\section*{Fermi-level pinning factor at the gate--dielectric interface: limits and scaling}

\subsection*{1. Statement}

A planar gate faces a dielectric with interface states in a sheet at distance $\delta$ from the gate surface. The layer between gate and sheet has permittivity $\varepsilon_i$ and holds no charge. The states have a constant density $D$ per unit area and energy, share the Fermi level of the gate, and are neutral as a whole when filled up to the charge neutrality level.

\textbf{Conventions.} The elementary charge $q$ is positive. All $\phi$ are potentials in volts. The vacuum work function of the gate is $q\phi_M$, the charge neutrality level lies $q\phi_{CNL}$ below the local vacuum level at the sheet, and the effective work function $q\phi_{\rm eff}$ is the energy from the gate Fermi level up to that same vacuum level. Fields and displacements count as positive when they point from gate to semiconductor. The offset of the gate is $\Delta=\phi_M-\phi_{CNL}$.

\textbf{Result.} With zero displacement in the dielectric beyond the sheet,
\begin{equation}
\phi_{\rm eff}=\phi_{CNL}+S\,(\phi_M-\phi_{CNL}),\qquad
S=\frac{1}{1+\gamma},\qquad \gamma=\frac{q^2D\delta}{\varepsilon_i}.
\label{law}
\end{equation}
The charge per unit area in the states is
\begin{equation}
Q=q^2D\,S\,\Delta=\frac{\varepsilon_i}{\delta}\,(1-S)\,\Delta .
\label{charge}
\end{equation}
Two gates with the same $D$, $\delta$, $\varepsilon_i$ and $\phi_{CNL}$ on the same semiconductor have flat-band voltages that differ by
\begin{equation}
V_{FB,2}-V_{FB,1}=S\,(\phi_{M,2}-\phi_{M,1}).
\label{sep}
\end{equation}
For p$^+$ and n$^+$ gates of one semiconductor with gap $E_g$, Fermi levels at the band edges and no band bending inside the gate, the separation is $SE_g/q$.

\textbf{Limits.} One number, $\gamma$, fixes $S$:
\begin{equation}
S=1-\gamma+O(\gamma^2)\quad(\gamma\to0),\qquad
S=\frac1\gamma-\frac1{\gamma^2}+O(\gamma^{-3})\quad(\gamma\to\infty).
\label{asym}
\end{equation}
The charge distinguishes $D$ from the ratio $\delta/\varepsilon_i$, as the following table shows. In each row the other parameters are held fixed, and $S=1/2$ at the crossover.

\begin{center}
\begin{tabular}{llll}
Parameter & Small value & Large value & Crossover\\ \hline
$D$ & $S\to1$, $Q\to q^2D\Delta$ & $S\to0$, $Q\to\varepsilon_i\Delta/\delta$ & $\varepsilon_i/(q^2\delta)$\\
$\delta$ & $S\to1$, $Q\to q^2D\Delta$ & $S\to0$, $Q\to\varepsilon_i\Delta/\delta$ & $\varepsilon_i/(q^2D)$\\
$\varepsilon_i$ & $S\to0$, $Q\to\varepsilon_i\Delta/\delta$ & $S\to1$, $Q\to q^2D\Delta$ & $q^2D\delta$
\end{tabular}
\end{center}

\textbf{Extensions.} Each of the following relaxes one premise and keeps the others.

(a) If the states fill only a band of half-width $W$ centred on the neutrality level, then at zero temperature (\ref{law}) holds for $|\Delta|\le(1+\gamma)W/q$. Beyond this offset the charge is saturated and
\begin{equation}
\phi_{\rm eff}=\phi_M-\gamma\,\frac{W}{q}\,{\rm sign}(\Delta).
\label{sat}
\end{equation}

(b) For the same band at temperature $T$, the slope $S_T=d\phi_{\rm eff}/d\phi_M$ at $\Delta=0$ is
\begin{equation}
S_T=\frac{1}{1+\gamma\tanh(W/2k_BT)} .
\label{temp}
\end{equation}

(c) If the gate has permittivity $\varepsilon_g$ and screens linearly over a length $\lambda$, the factor becomes
\begin{equation}
S_\lambda=\frac{S}{1+\lambda/\lambda_c},\qquad
\lambda_c=\frac{\varepsilon_g\,\delta}{\varepsilon_i(1-S)} .
\label{screen}
\end{equation}

(d) A displacement $P$ in the dielectric beyond the sheet adds a term:
\begin{equation}
\phi_{\rm eff}=\phi_{CNL}+S\left(\Delta+\frac{\delta P}{\varepsilon_i}\right).
\label{disp}
\end{equation}

\subsection*{2. Numbers for metal gates on a model oxide}

The model oxide has an assumed pinning factor $S=$ 0.9, an assumed separation $\delta=$ 0.3 nm and an assumed relative permittivity 2 of the layer. Inverting (\ref{law}) gives $\gamma=(1-S)/S=$ 0.111, and the state density that belongs to it is $D=$ 0.0409 eV$^{-1}$\,nm$^{-2}$.

Two metal gates have assumed vacuum work functions of 4.1 eV and 5.1 eV, and the neutrality level is assumed to lie 4.8 eV below vacuum. Their effective work functions are 4.17 eV and 5.07 eV. The lower one rises and the higher one falls, since both move towards the neutrality level. The flat-band separation is 0.900 V, against a vacuum difference of 1.00 V.

The crossovers for this model are:

\begin{center}
\begin{tabular}{ll}
Quantity varied alone & Value at $S=1/2$\\ \hline
State density $D$ & 0.368 eV$^{-1}$\,nm$^{-2}$\\
Separation $\delta$ & 2.70 nm\\
Relative permittivity of the layer & 0.222
\end{tabular}
\end{center}

The last entry is below 1. If the relative permittivity of the layer is at least 1, changing it alone therefore cannot bring this model to its crossover, and the lowest factor within reach is $S=$ 0.818.

The two-term weak-pinning form gives $1-\gamma=$ 0.889, which is below $S$ by 0.0111. If the value of $S$ carries an assumed uncertainty of 0.02, the relative uncertainty of the inferred $D$ at fixed $\delta$ and $\varepsilon_i$ is 0.222 to first order.

With an assumed half-width $W=$ 1 eV of the band of states, saturation begins at $|\Delta|=$ 1.11 V. Both metal gates stay below it. The thermal crossover $k_BT=W/2$ lies at a thermal energy of 0.500 eV, and at 300 K the thermal energy is less than a tenth of that.

For a semiconductor gate on the same oxide, let the gap be an assumed 1.1 eV. Without band bending in the gate the p$^+$--n$^+$ separation is $SE_g/q=$ 0.990 V. With an assumed screening length of 1 nm for both doping types and an assumed relative permittivity 12 of the gate, the factor falls to $S_\lambda=$ 0.853 and the separation to 0.938 V. The crossover length is $\lambda_c=$ 18.0 nm.

\subsection*{3. Proof of the pinning law}

Let $F$ be the field between gate and sheet. The electrostatic potential falls by $F\delta$ from gate to sheet, so the electron vacuum level rises by $qF\delta$:
\begin{equation}
\phi_{\rm eff}-\phi_M=F\delta .
\label{drop}
\end{equation}
At the sheet, the Fermi level lies $q\phi_{\rm eff}$ below the vacuum level and the neutrality level lies $q\phi_{CNL}$ below it. The Fermi level is therefore above the neutrality level by $q(\phi_{CNL}-\phi_{\rm eff})$. Each extra electron contributes $-q$, and the constant density gives
\begin{equation}
Q=-qD\,q(\phi_{CNL}-\phi_{\rm eff})=q^2D\,(\phi_{\rm eff}-\phi_{CNL}).
\label{fill}
\end{equation}
Gauss's law at the sheet, with displacement $P$ beyond it, reads
\begin{equation}
P-\varepsilon_iF=Q .
\label{gauss}
\end{equation}
Eliminating $F$ and $Q$ from (\ref{drop})--(\ref{gauss}) gives
\begin{equation}
(1+\gamma)(\phi_{\rm eff}-\phi_{CNL})=\Delta+\frac{\delta P}{\varepsilon_i},
\end{equation}
which is (\ref{disp}). Setting $P=0$ gives (\ref{law}). Inserting (\ref{law}) in (\ref{fill}) gives the first form of (\ref{charge}), and $q^2D=\gamma\varepsilon_i/\delta$ with $\gamma S=1-S$ gives the second.

\subsection*{4. Dimensional analysis}

For $P=0$, equations (\ref{drop})--(\ref{gauss}) contain the potentials as differences, and $q$ and $D$ enter through the product $q^2D$, a capacitance per unit area. The response $\phi_{\rm eff}-\phi_{CNL}$ thus depends on $\Delta$, $q^2D$, $\delta$ and $\varepsilon_i$. These five quantities are built from three independent dimensions: voltage, charge and length. By the Buckingham theorem two dimensionless groups remain, and they can be chosen as
\begin{equation}
\frac{\phi_{\rm eff}-\phi_{CNL}}{\Delta}\qquad\mbox{and}\qquad \gamma=\frac{q^2D}{\varepsilon_i/\delta}.
\end{equation}
The first is a function of the second alone. Hence doubling $D$, doubling $\delta$ and halving $\varepsilon_i$ have the same effect on $S$.

The second group is the ratio of two capacitances: $q^2D$ of the states and $\varepsilon_i/\delta$ of the layer. The factor $S=(\varepsilon_i/\delta)/(\varepsilon_i/\delta+q^2D)$ is the voltage division between them. A large state capacitance holds the Fermi level near the neutrality level and leaves most of $\Delta$ across the layer.

\subsection*{5. Weak and strong pinning}

The remainders of the two-term forms follow by putting each difference over a common denominator:
\begin{equation}
S-(1-\gamma)=\gamma^2S,\qquad
S-\left(\frac1\gamma-\frac1{\gamma^2}\right)=\frac{S}{\gamma^2}.
\label{rem}
\end{equation}
This proves (\ref{asym}) and gives relative errors of $\gamma^2$ and $\gamma^{-2}$. For a tolerated relative error $r<1$, the weak form serves for $\gamma\le\sqrt r$ and the strong form for $\gamma\ge1/\sqrt r$. The interval between them spans a factor $1/r$ in $\gamma$.

In terms of the work function, weak pinning gives $\phi_{\rm eff}=\phi_M-\gamma\Delta+O(\gamma^2)$, a small dipole shift proportional to $D$. Strong pinning gives $\phi_{\rm eff}=\phi_{CNL}+\Delta/\gamma+O(\gamma^{-2})$, a small residue proportional to $1/D$. At $\Delta=0$ the shift vanishes for every $\gamma$.

The leading asymptotes $1$ and $1/\gamma$ intersect at $\gamma=1$, which yields the crossovers in the table of Section 1. The sensitivity is
\begin{equation}
\frac{dS}{d\ln\gamma}=-\frac{\gamma}{(1+\gamma)^2}=-S(1-S).
\label{sens}
\end{equation}
Its magnitude is greatest at $\gamma=1$, where it equals $1/4$, and it vanishes in both limits. Reading (\ref{sens}) backwards, a small error $dS$ produces the relative error $-dS/[S(1-S)]$ in $\gamma$. A value of $S$ close to 0 or 1 therefore determines $D$ poorly.

How closely do the leading asymptotes follow the full pinning factor between the two regimes? The plot shows $S$ against $\gamma$ together with the smaller of $1$ and $1/\gamma$; no other parameter enters. The relative gap is widest at the crossover $\gamma=1$, where $S$ is half the asymptotic value, and the model oxide of Section 2 lies on the weak-pinning side at $\gamma=$ 0.111.

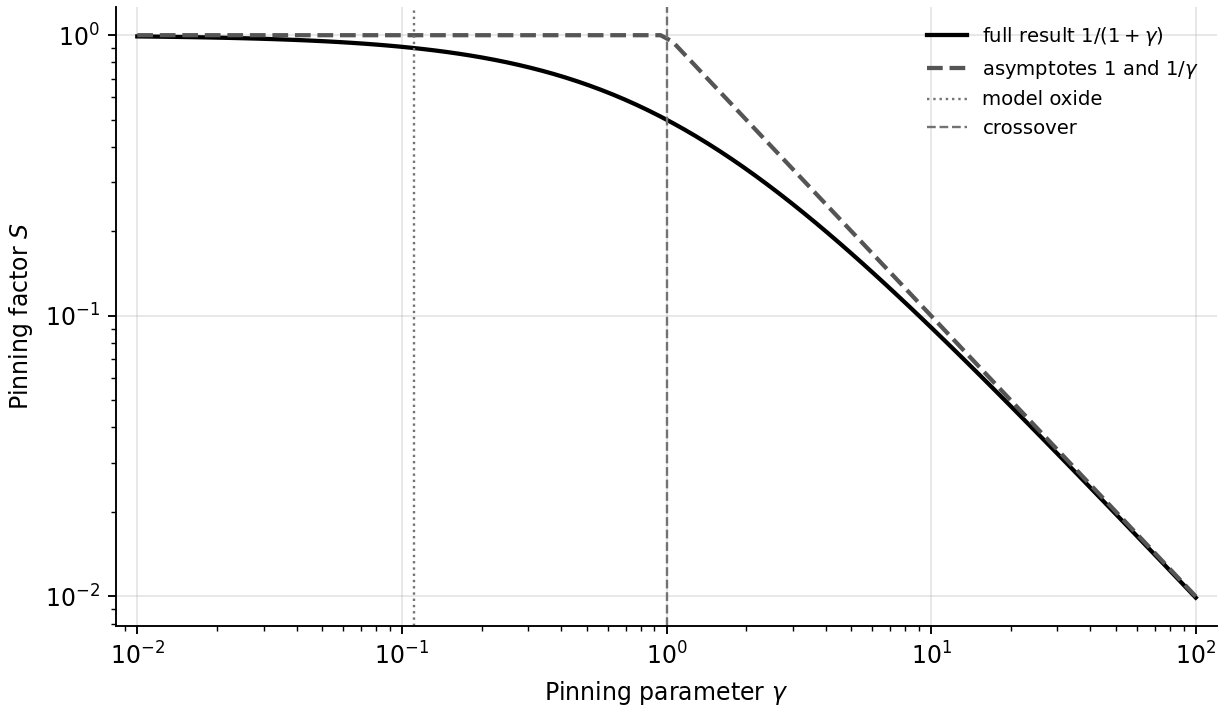

The limits of $Q$ follow from (\ref{charge}). For small $\gamma$ the first form gives $Q=q^2D\Delta(1-\gamma+\dots)$: the charge is limited by the supply of states. For large $\gamma$ the second form gives $Q=(\varepsilon_i\Delta/\delta)(1-1/\gamma+\dots)$: it is limited by the layer capacitance. Raising $D$ thus drives $Q$ to a finite ceiling, whereas raising $\delta$ drives it to zero.

\subsection*{6. Finite band of states and temperature}

Let $u$ be the Fermi energy measured from the neutrality level, and let the band extend from $-W$ to $W$ on the same scale. It is neutral when half filled. The excess number of electrons per unit area is
\begin{equation}
D\left[\int_{-W}^{W}\frac{dE}{1+e^{(E-u)/k_BT}}-W\right]=D\,G(u),
\end{equation}
\begin{equation}
G(u)=k_BT\,\ln\frac{\cosh[(W+u)/2k_BT]}{\cosh[(W-u)/2k_BT]} .
\label{G}
\end{equation}
Since $G$ is odd and $u=-q(\phi_{\rm eff}-\phi_{CNL})$, the charge is $Q=qD\,G(qx)$ with $x=\phi_{\rm eff}-\phi_{CNL}$. Equations (\ref{drop}) and (\ref{gauss}) with $P=0$ then give
\begin{equation}
x+\frac{\gamma}{q}\,G(qx)=\Delta .
\label{implicit}
\end{equation}

\textbf{Small and large offset.} As $T\to0$, $G(u)$ tends to $u$ inside the band and to $\pm W$ outside it. Inside, (\ref{implicit}) returns (\ref{law}). The band edge $|x|=W/q$ is reached at $|\Delta|=(1+\gamma)W/q$. Outside, (\ref{implicit}) becomes (\ref{sat}). The local slope $d\phi_{\rm eff}/d\phi_M$ is then 1: all states are full or all are empty, and the dipole no longer responds to the gate. The ratio $x/\Delta=1-\gamma W/(q|\Delta|)$ approaches 1 as the offset grows.

\textbf{Low and high temperature.} Differentiating (\ref{G}) gives $G'(0)=\tanh(W/2k_BT)$, and differentiating (\ref{implicit}) at $x=0$ gives (\ref{temp}). The two regimes are
\begin{equation}
S_T=S+2S(1-S)\,e^{-W/k_BT}+\dots\quad(k_BT\ll W),
\end{equation}
\begin{equation}
S_T=1-\frac{\gamma W}{2k_BT}+\dots\quad(k_BT\gg W,\ \gamma W).
\end{equation}
The low-temperature correction is exponentially small because the occupation changes at the band edges are frozen out. The asymptotes $1$ and $W/2k_BT$ of the hyperbolic tangent meet at $k_BT=W/2$.

\subsection*{7. Screening inside the gate}

The displacement at the gate surface is $\varepsilon_iF$. With linear screening the field inside the gate is $(\varepsilon_iF/\varepsilon_g)\,e^{z/\lambda}$ for $z<0$, where $z$ is measured from the surface towards the dielectric. Its integral adds the potential drop $\varepsilon_iF\lambda/\varepsilon_g$ to $F\delta$. With $\phi_M$ defined by the interior of the gate, (\ref{law}) keeps its form, and $\delta/\varepsilon_i$ is replaced by the sum of two inverse capacitances:
\begin{equation}
S_\lambda=\left[1+q^2D\left(\frac{\delta}{\varepsilon_i}+\frac{\lambda}{\varepsilon_g}\right)\right]^{-1}.
\end{equation}
Taking out the factor $1+\gamma$ gives (\ref{screen}). For $\lambda\ll\lambda_c$ the factor is $S(1-\lambda/\lambda_c+\dots)$. For $\lambda\gg\lambda_c$ it tends to $S\lambda_c/\lambda=\varepsilon_g/(q^2D\lambda)$, which no longer depends on the layer. At $\lambda=\lambda_c$ it is $S/2$. Gates of equal $\lambda$ and equal $\varepsilon_g$ obey (\ref{sep}) with $S_\lambda$ in place of $S$, so the p$^+$--n$^+$ separation is $S_\lambda E_g/q$, and it tends to $SE_g/q$ as $\lambda\to0$.

\subsection*{8. Flat-band voltage and oxide charge}

Let the oxide beyond the sheet have thickness $t$ and permittivity $\varepsilon_{ox}$, and let a fixed charge $Q_f$ per unit area lie at its interface with the semiconductor, where no further dipole is present. In the flat-band state the semiconductor Fermi level lies $q\phi_s$ below the local vacuum level. The gate voltage is the sum of the work-function difference and the drop across the oxide:
\begin{equation}
V_{FB}=\phi_{\rm eff}-\phi_s+\frac{Pt}{\varepsilon_{ox}} .
\end{equation}
The field in the semiconductor is zero, so Gauss's law requires $P=-Q_f$. With (\ref{disp}),
\begin{equation}
V_{FB}=\phi_{CNL}+S\Delta-\phi_s-Q_f\left(\frac{t}{\varepsilon_{ox}}+\frac{S\delta}{\varepsilon_i}\right).
\label{vfb}
\end{equation}
For two gates with equal interface parameters, equal $t$ and equal $Q_f$, the charge terms cancel in the difference, which proves (\ref{sep}) with or without fixed charge.

The two charge terms are equal at the thickness $t_c=S\varepsilon_{ox}\delta/\varepsilon_i$. For $t\gg t_c$ the oxide term dominates and $V_{FB}$ varies with $t$. As $t\to0$ the layer term remains as an intercept. For the model oxide with an assumed relative permittivity 4, $t_c=$ 0.540 nm. An assumed positive fixed charge of 0.01 elementary charges per nm$^2$ lowers the intercept by 24.4 mV.

Displacement also has a crossover against pinning. The pinning shift $-(1-S)\Delta$ and the displacement term $S\delta P/\varepsilon_i$ in (\ref{disp}) cancel at $P=q^2D\Delta$. There $\phi_{\rm eff}=\phi_M$ and the field in the layer vanishes, since all flux from the states passes into the oxide. For the metal gate of higher work function this corresponds to an oxide field of 0.0556 V/nm.